\section*{Threshold gain and frequency of a ring oscillator}

A ring of $N$ identical inverting stages, $N$ odd and at least 3, is closed on itself: the output of each stage drives the next, and the last drives the first. Each stage has dc gain magnitude $A_0>0$ and one pole at the angular frequency $\omega_p>0$. The result to be derived, twice, is that the ring reaches the threshold of oscillation at
\begin{equation}
A_0=\sec\frac{\pi}{N},\qquad \omega=\omega_p\tan\frac{\pi}{N}.
\label{result}
\end{equation}

\emph{Threshold} means the value of $A_0$ that separates rings in which every small disturbance decays from rings in which some small disturbance grows. Time dependence is written $e^{st}$, with $j$ the imaginary unit; a positive real part of $s$ means growth. All voltages are small deviations from the common bias point at which every stage has equal input and output voltage.

\subsection*{The stage}

Take a seven-stage ring of thin-film oxide transistors as the running model. Each stage is a transconductance $g_m$ that pulls current out of an output node, which carries a resistance $r$ and a capacitance $C$ to ground. The capacitance includes the input of the next stage. Kirchhoff's current law at node $n$ gives
\begin{equation}
C\frac{dv_n}{dt}+\frac{v_n}{r}+g_m v_{n-1}=0 .
\label{node}
\end{equation}

\textbf{Predict.} Which combinations of $g_m$, $r$ and $C$ play the roles of $A_0$ and $\omega_p$?

Insert $e^{st}$ and solve for the ratio of output to input:
\begin{equation}
H(s)=\frac{v_n}{v_{n-1}}=-\frac{A_0}{1+s/\omega_p},\qquad A_0=g_m r,\quad \omega_p=\frac{1}{rC}.
\label{stage}
\end{equation}
The minus sign is the inversion. Both derivations start from this stage, and neither uses a result of the other.

\section*{First derivation: the frequency response of the cut ring}

\subsection*{Step 1. Go once around}

Follow a voltage $V e^{st}$ around the ring. After $N$ stages it has been multiplied by $H(s)^N$, and it must then equal itself. A nonzero $V$ therefore needs $H(s)^N=1$.

\textbf{Predict.} What does odd $N$ do to the sign?

Since $(-1)^N=-1$, the condition becomes
\begin{equation}
1+L(s)=0,\qquad L(s)=\frac{A_0^N}{(1+s/\omega_p)^N}.
\label{loop}
\end{equation}
The roots of \eqref{loop} are the natural frequencies of the ring. The task is to find when one of them enters the right half-plane.

\subsection*{Step 2. Choose the right variable}

On the imaginary axis $s=j\omega$, set $\omega=\omega_p\tan\theta$ with $-\pi/2<\theta<\pi/2$. This covers every real frequency once.

\textbf{Predict.} What are the magnitude and phase of $1+j\tan\theta$?

It equals $(\cos\theta+j\sin\theta)/\cos\theta=e^{j\theta}/\cos\theta$, so
\begin{equation}
L(j\omega)=(A_0\cos\theta)^N e^{-jN\theta}.
\label{polar}
\end{equation}
The angle $\theta$ is the phase lag that the pole of one stage adds to its inversion.

\subsection*{Step 3. Count roots by encirclements}

The Nyquist theorem applies to a rational $L$ that vanishes at infinity and has no poles in the closed right half-plane. The poles of $L$ all lie at $-\omega_p$, so these conditions hold. The theorem then says: if the curve $L(j\omega)$, traced from $\omega=-\infty$ to $\infty$, does not pass through $-1$, the number of roots of $1+L=0$ in the open right half-plane equals the number of clockwise turns of the curve around $-1$.

To count turns, count how often the curve crosses the part of the real axis to the left of $-1$.

\textbf{Predict.} Can a crossing in one direction be undone by a later crossing in the other?

It cannot. By \eqref{polar} the phase $-N\theta$ falls steadily as $\theta$ rises, so each crossing of the negative real axis runs from the lower to the upper half-plane. To the left of $-1$ that is a clockwise motion about $-1$. Each such crossing adds one turn.

The negative real axis is met when $N\theta$ is an odd multiple of $\pi$:
\begin{equation}
\theta_k=\frac{(2k+1)\pi}{N},\qquad |\theta_k|<\frac{\pi}{2},
\label{cross}
\end{equation}
with $k$ an integer. The crossing lies at $-(A_0\cos\theta_k)^N$, which is to the left of $-1$ if $A_0\cos\theta_k>1$.

\subsection*{Step 4. Find the first crossing to reach $-1$}

\textbf{Predict.} As $A_0$ is raised from a small value, which $\theta_k$ matters first?

The one with the largest cosine, hence the smallest $|\theta_k|$. These are $\theta=\pm\pi/N$, which lie in the allowed interval because $N\ge3$. There are three cases.
\begin{itemize}
\item If $A_0\cos(\pi/N)<1$, every crossing lies to the right of $-1$. There are no turns, so no root lies in the right half-plane. The curve misses $-1$, so no root lies on the imaginary axis either. Every disturbance decays.
\item If $A_0$ is slightly greater than $\sec(\pi/N)$, the two crossings at $\pm\pi/N$ lie to the left of $-1$. There are two turns and two growing solutions, which form a complex conjugate pair.
\item If $A_0=\sec(\pi/N)$, the curve passes through $-1$ at $\theta=\pm\pi/N$, and $s=\pm j\omega_p\tan(\pi/N)$ are roots.
\end{itemize}
The last case is the boundary between the other two, and it is the result \eqref{result}.

\section*{Second derivation: waves that run around the ring}

\subsection*{Step 1. Keep all the nodes}

Return to the node equation \eqref{node} and divide by $C$:
\begin{equation}
\frac{dv_n}{dt}=-\omega_p\left(v_n+A_0v_{n-1}\right),\qquad v_{n+N}=v_n .
\label{state}
\end{equation}
These are $N$ coupled linear equations with constant coefficients. Renumbering the nodes by one place leaves them unchanged.

\textbf{Predict.} Which trial solution uses that symmetry?

A wave in which each node repeats the previous one with a fixed phase shift $q$:
\begin{equation}
v_n=a\,e^{jqn}e^{st}.
\label{wave}
\end{equation}

\subsection*{Step 2. Let the ring select the phase shifts}

Closing the ring requires $e^{jqN}=1$, so
\begin{equation}
q_m=\frac{2\pi m}{N},\qquad m=0,1,\dots,N-1 .
\label{grid}
\end{equation}
Insert \eqref{wave} into \eqref{state}. The common factor cancels, since $v_{n-1}=e^{-jq}v_n$, and there remains
\begin{equation}
s_m=-\omega_p\left(1+A_0e^{-jq_m}\right).
\label{sm}
\end{equation}
The $N$ waves are mutually orthogonal vectors in the $N$-dimensional space of node voltages. They form a basis, so every initial disturbance is a sum of them, and no other natural frequencies exist.

\subsection*{Step 3. Find the wave that decays least}

Separate the real and imaginary parts of \eqref{sm}:
\begin{equation}
\operatorname{Re}s_m=-\omega_p(1+A_0\cos q_m),\qquad
\operatorname{Im}s_m=\omega_pA_0\sin q_m .
\label{parts}
\end{equation}

\textbf{Predict.} Which $q$ would favour growth most, and does the ring allow it?

The most favourable value is $q=\pi$, where neighbours have opposite signs. It would need $m=N/2$, which is not an integer for odd $N$. The nearest allowed values have $m=(N\mp1)/2$, that is
\begin{equation}
q=\pi\mp\frac{\pi}{N},\qquad \cos q=-\cos\frac{\pi}{N}.
\label{best}
\end{equation}
With the upper sign, $\sin q=\sin(\pi/N)$, and \eqref{parts} becomes
\begin{equation}
s=\omega_p\left(A_0\cos\frac{\pi}{N}-1\right)+j\,\omega_pA_0\sin\frac{\pi}{N}.
\label{lead}
\end{equation}
The lower sign gives the complex conjugate.

\subsection*{Step 4. Set the growth rate to zero}

\textbf{Predict.} What do the remaining waves do when the real part of \eqref{lead} is zero?

The real part vanishes at $A_0=\sec(\pi/N)$. Every other wave has a smaller value of $-\cos q_m$, hence a negative real part, and dies out. The surviving pair has the angular frequency
\begin{equation}
\omega=\omega_p\sec\frac{\pi}{N}\sin\frac{\pi}{N}=\omega_p\tan\frac{\pi}{N}.
\end{equation}
For smaller $A_0$ all waves decay; for larger $A_0$ the pair \eqref{lead} grows. This is again \eqref{result}.

\section*{Put in numbers}

\subsection*{Three stages}

\textbf{Predict.} What gain and frequency does \eqref{result} give for $N=3$?

Since $\cos(\pi/3)=1/2$ and $\tan(\pi/3)=\sqrt3$, the threshold is $A_0=2$ with $\omega=\sqrt3\,\omega_p$. To check, insert $s=j\sqrt3\,\omega_p$ in \eqref{loop}: $(1+j\sqrt3)^3=-8=-A_0^3$.

\subsection*{Seven stages}

\textbf{Predict.} Will seven stages need more or less gain per stage than three?

Less. As $N$ rises, $\pi/N$ falls, and both the secant and the tangent fall with it. For $N=7$ the threshold gain is 1.110 and the threshold frequency is $\omega=$ 0.4816 $\omega_p$.

For the model ring, assume $r=$ 200 k$\Omega$ and $C=$ 0.5 pF. Then $\omega_p=$ 10 $\mu$s$^{-1}$. The threshold needs $g_m=A_0/r=$ 5.55 $\mu$A/V, and the oscillation frequency there is $\omega/2\pi=$ 766 kHz.

The second derivation also gives the other waves at threshold. Each row with $m\neq0$ has a complex conjugate partner with $7-m$.

\begin{center}
\begin{tabular}{cccc}
$m$ & $q_m$ & $\operatorname{Re}s_m/\omega_p$ & $\operatorname{Im}s_m/\omega_p$\\
\hline
3 & $6\pi/7$ & $0$ & $0.482$\\
2 & $4\pi/7$ & $-0.753$ & $1.08$\\
1 & $2\pi/7$ & $-1.69$ & $0.868$\\
0 & $0$ & $-2.11$ & $0$
\end{tabular}
\end{center}

Now let the transconductance have the assumed value 8 $\mu$A/V, with $r$ and $C$ unchanged.

\textbf{Predict.} How many waves grow?

The gain is $A_0=$ 1.60. This exceeds the threshold of the pair $m=3,4$. The pair $m=2,5$ would need $A_0>\sec(3\pi/7)=$ 4.49, which is not reached. The remaining waves have $\cos q_m>0$ and decay at any gain. So two waves grow, as the two turns of the Nyquist curve also say. By \eqref{lead} their growth rate is 4.42 $\mu$s$^{-1}$ and their angular frequency is 6.94 $\mu$s$^{-1}$. The latter differs from the threshold value 4.82 $\mu$s$^{-1}$ because the imaginary part of \eqref{lead} is proportional to $A_0$.

Step 4 of the second derivation, setting the growth rate to zero, is illustrated by plotting $\operatorname{Re}s_m/\omega_p$ against $A_0$ for all waves of the ring with $N=7$. The pair $m=3,4$ crosses zero first, at $A_0=$ 1.110, and the pair $m=2,5$ follows only at 4.49. At the gain 1.60 set by the assumed transconductance, only the first pair lies above zero.

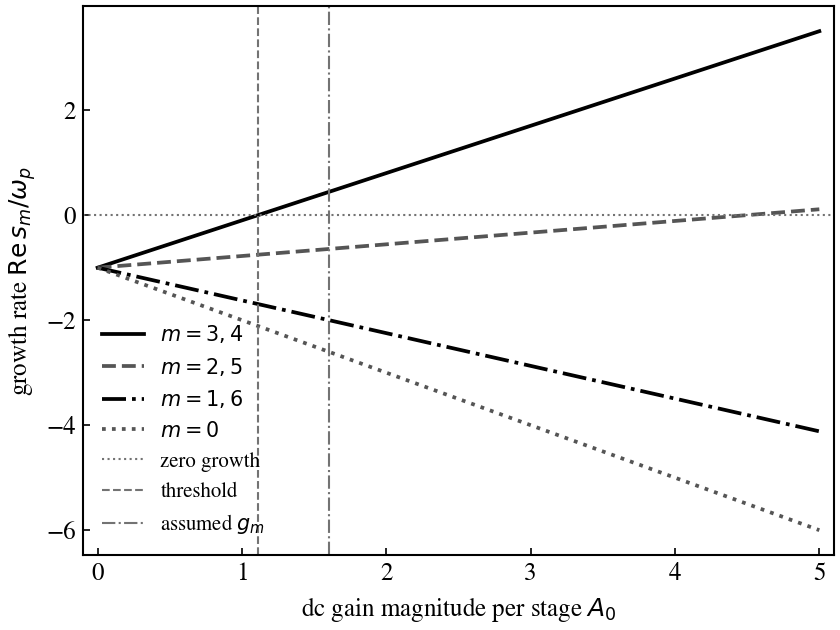

\section*{What each route assumes}

\subsection*{Premises shared by both}

Both routes take the stages as linear, time-invariant and inverting, each with one pole and no further delay. Both take $N$ odd and at least 3, equal stages, and signals that pass in one direction. Linearity limits the result to small deviations from the bias point: it fixes the onset of oscillation, not the final amplitude.

\subsection*{The first route: a product of stages}

The first route needs the signal to return as a product of stage responses, and it needs the conditions of the Nyquist theorem.

\textbf{Predict.} Suppose the poles stay equal but the gain magnitudes become $A_1,\dots,A_N$. What changes in \eqref{loop}?

The factor $A_0^N$ is replaced by the product of the gains. Everything after it stands if $A_0$ is read as their geometric mean:
\begin{equation}
\left(A_1A_2\cdots A_N\right)^{1/N}=\sec\frac{\pi}{N}.
\end{equation}
The frequency at threshold is unchanged. The wave \eqref{wave} does not solve this case, because inserting it would demand a different $s$ at each node.

\subsection*{The second route: a symmetry of the ring}

The second route needs no encirclement theorem and no cut. It needs equations that look the same from every node, and it uses the completeness of the $N$ waves.

\textbf{Predict.} Suppose a conductance $g_b$ links each pair of neighbouring nodes, so that signals also pass backwards. Which route can still be followed as written?

The second. The single product of stage responses is lost, but the symmetry remains. With $\beta=g_br$, the node equation gains the term $-\omega_p\beta(2v_n-v_{n-1}-v_{n+1})$ on its right-hand side, and the wave \eqref{wave} gives
\begin{equation}
s_m=-\omega_p\left[1+A_0e^{-jq_m}+2\beta(1-\cos q_m)\right].
\label{back}
\end{equation}
The real part is $-\omega_p[1+2\beta+(A_0-2\beta)\cos q_m]$. If $A_0\le2\beta$, it is at most $-\omega_p(1+A_0)$, and all waves decay. If $A_0>2\beta$, the pair \eqref{best} again decays least, and its real part vanishes at
\begin{equation}
A_0=\sec\frac{\pi}{N}+2\beta\left(1+\sec\frac{\pi}{N}\right).
\end{equation}
This value does exceed $2\beta$, so it is the threshold. The links raise the required gain, and $\beta=0$ restores \eqref{result}.

The first route thus extends to unequal gains, and the second to equal coupling in both directions. Where their premises overlap, they give the same threshold and the same frequency.